# LO-phonon wavevector window of a hot electron in GaN

## Question (10 marks)

An electron in the conduction band of a GaN model has energy $E$, measured from the band minimum, and wavevector $\mathbf k$ of magnitude $k$. The band is isotropic and nonparabolic:

$$E(1+\alpha E)=\frac{\hbar^2k^2}{2m},\qquad \alpha=\frac{1}{E_g}.$$

Here $m$ is the mass at the band minimum. The electron emits one LO phonon of wavevector $\mathbf q$, whose energy $\hbar\omega$ does not depend on $\mathbf q$. No reciprocal lattice vector takes part, and the electron stays in the same band.

Data:

- band gap $E_g$ = 3.44 eV (compiled value at 300 K, Wing 2021)
- assumed mass $m$ = 0.2 $m_0$, with $m_0$ the free-electron mass
- assumed phonon energy $\hbar\omega$ = 0.09 eV

Find the smallest and largest $q=|\mathbf q|$ allowed by energy and momentum conservation

1. for $E$ = 0.1 eV, just above the emission threshold,
2. for $E$ = 1 eV.

Find also the value of $q$ on which the window closes at threshold.

## Attempt with a wrong answer

**This attempt is wrong. It keeps the parabolic window in a nonparabolic band.**

> The electron has $E-\hbar\omega$ left after the emission. The initial and final wavevectors are therefore
>
> $$k_p=\frac{\sqrt{2mE}}{\hbar},\qquad k_p'=\frac{\sqrt{2m(E-\hbar\omega)}}{\hbar}=k_p\sqrt{1-\frac{\hbar\omega}{E}}.$$
>
> The phonon takes up the difference of the two vectors, so
>
> $$k_p\left(1-\sqrt{1-\frac{\hbar\omega}{E}}\right)\le q\le k_p\left(1+\sqrt{1-\frac{\hbar\omega}{E}}\right).$$
>
> At 0.1 eV the window runs from 0.495 to 0.954 $\mathrm{nm}^{-1}$. At 1 eV it runs from 0.106 to 4.48 $\mathrm{nm}^{-1}$. At threshold it closes on $q=\sqrt{2m\omega/\hbar}$ = 0.687 $\mathrm{nm}^{-1}$.

## Symptom

The attempt's own wavevectors violate energy conservation. Solving the given dispersion for the energy yields

$$E(k)=\frac{1}{2\alpha}\left(\sqrt{1+4\alpha\,\frac{\hbar^2k^2}{2m}}-1\right).$$

For the attempt's two states, $\hbar^2k_p^2/2m=E$ and $\hbar^2k_p'^2/2m=E-\hbar\omega$. The energy lost between them is

$$\Delta=\frac{\sqrt{1+4\alpha E}-\sqrt{1+4\alpha(E-\hbar\omega)}}{2\alpha}
=\frac{2\hbar\omega}{\sqrt{1+4\alpha E}+\sqrt{1+4\alpha(E-\hbar\omega)}}.$$

For $\alpha>0$ and $E>\hbar\omega$ both roots in the last denominator exceed 1, so $\Delta<\hbar\omega$. In case 2 the electron loses 62.0 meV, while the phonon carries 90 meV. In case 1 the loss is 87.3 meV.

## Faulty line

The fault is in the first displayed line of the attempt. It solves $\hbar^2k^2/2m=E$, whereas the question sets $\hbar^2k^2/2m=E(1+\alpha E)$. The line drops a factor $\sqrt{1+\alpha E}$ from the initial wavevector and a different factor, $\sqrt{1+\alpha(E-\hbar\omega)}$, from the final one.

Because the factors differ, correcting $k$ alone does not mend the window. In case 2 the correct $k$, combined with the parabolic ratio $\sqrt{1-\hbar\omega/E}$, gives a lower edge of 0.120 $\mathrm{nm}^{-1}$. The correct edge, derived below, is 0.145 $\mathrm{nm}^{-1}$.

## Mended derivation

**Energy conservation (3 marks).** The final energy is $E-\hbar\omega$, which requires $E\ge\hbar\omega$. Each energy goes into the given dispersion:

$$k=\frac{\sqrt{2mE(1+\alpha E)}}{\hbar},\qquad
k'=\frac{\sqrt{2m(E-\hbar\omega)\,[1+\alpha(E-\hbar\omega)]}}{\hbar}.$$

**Momentum conservation (3 marks).** With $\mathbf q=\mathbf k-\mathbf k'$ and $\theta$ the angle between $\mathbf k$ and $\mathbf k'$,

$$q^2=k^2+k'^2-2kk'\cos\theta.$$

The band is isotropic, so energy conservation fixes $k'$ and leaves $\theta$ free between $0$ and $\pi$. Over this range $q$ rises continuously from $k-k'$ to $k+k'$. The window is therefore

$$k-k'\le q\le k+k',$$

or, with $k$ taken out as a factor,

$$q_\pm=k\left[1\pm\sqrt{\left(1-\frac{\hbar\omega}{E}\right)\frac{1+\alpha(E-\hbar\omega)}{1+\alpha E}}\,\right].$$

For $\alpha\to0$ this becomes the parabolic window.

**Threshold (2 marks).** At $E=\hbar\omega$ the final wavevector $k'$ vanishes, and both edges meet at

$$q_0=\sqrt{\frac{2m\omega}{\hbar}\,(1+\alpha\hbar\omega)}.$$

The data give $q_0$ = 0.696 $\mathrm{nm}^{-1}$.

**Numbers (2 marks).** The shortfall in the table is $\delta_\pm=1-q_\pm^{(p)}/q_\pm$, where $q_\pm^{(p)}$ is the edge from the wrong attempt.

| $E$ (eV) | Edge | Wrong ($\mathrm{nm}^{-1}$) | Correct ($\mathrm{nm}^{-1}$) | Shortfall (%) |
|---|---|---|---|---|
| 0.1 | lower | 0.495 | 0.506 | 2.00 |
| 0.1 | upper | 0.954 | 0.964 | 1.12 |
| 1 | lower | 0.106 | 0.145 | 27.3 |
| 1 | upper | 4.48 | 5.06 | 11.5 |

## Size of the error

Let $r=\sqrt{1-\hbar\omega/E}$, so that $E-\hbar\omega=r^2E$. To first order in $\alpha$ the correct edges are

$$q_\pm\approx k_p\left[(1\pm r)+\frac{\alpha E}{2}(1\pm r^3)\right].$$

Since $(1\pm r^3)/(1\pm r)=1\mp r+r^2$, the shortfall is

$$\delta_\pm\approx\frac{\alpha E}{2}\,(1\mp r+r^2).$$

The lower edge thus has the larger relative error for $0<r<1$. It is a difference of two wavevectors, and the larger of them carries the larger correction.

For the electron at 0.1 eV, $\alpha E$ = 0.0291. The first-order formula gives shortfalls of 2.06 % for the lower edge and 1.14 % for the upper edge. The full expressions give 2.00 % and 1.12 %. **This is the size of the error just above threshold in the model.**

At 1 eV, $\alpha E$ has grown to 0.291, and the same slip puts the lower edge 27.3 % too low.

The correct window narrows towards $q_0$ as $E-\hbar\omega$ falls towards zero, while at the high-energy end both wrong edges lie clearly below the correct ones, the lower edge by the larger factor. The curves are the edges $q_\pm$ and $q_\pm^{(p)}$ against the energy above threshold, $E-\hbar\omega$, on logarithmic axes, with $E_g$ = 3.44 eV, $m$ = 0.2 $m_0$ and $\hbar\omega$ = 0.09 eV held fixed.

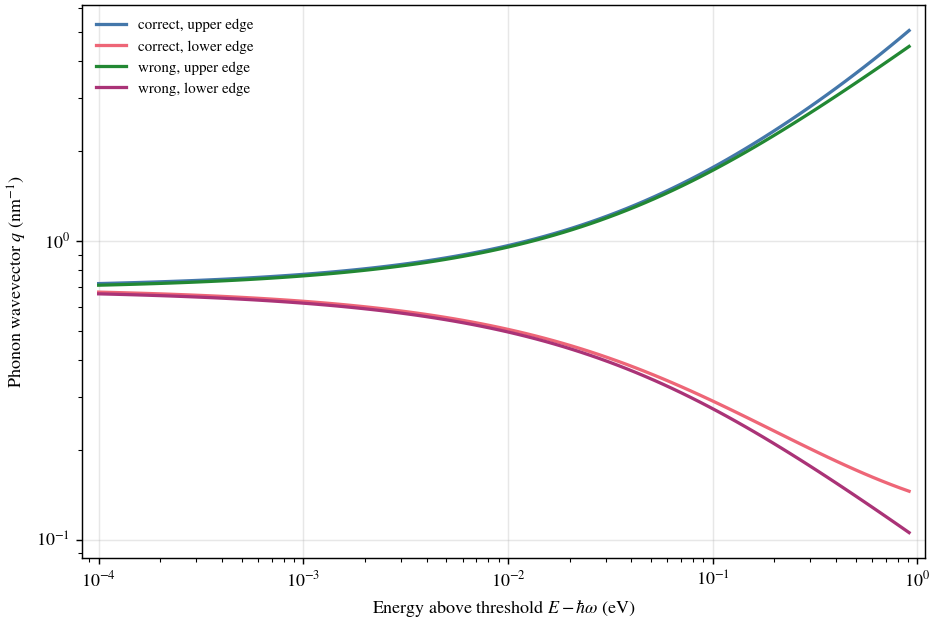

**Final answer.** The window is 0.506 to 0.964 $\mathrm{nm}^{-1}$ at 0.1 eV and 0.145 to 5.06 $\mathrm{nm}^{-1}$ at 1 eV. It closes on 0.696 $\mathrm{nm}^{-1}$ at threshold.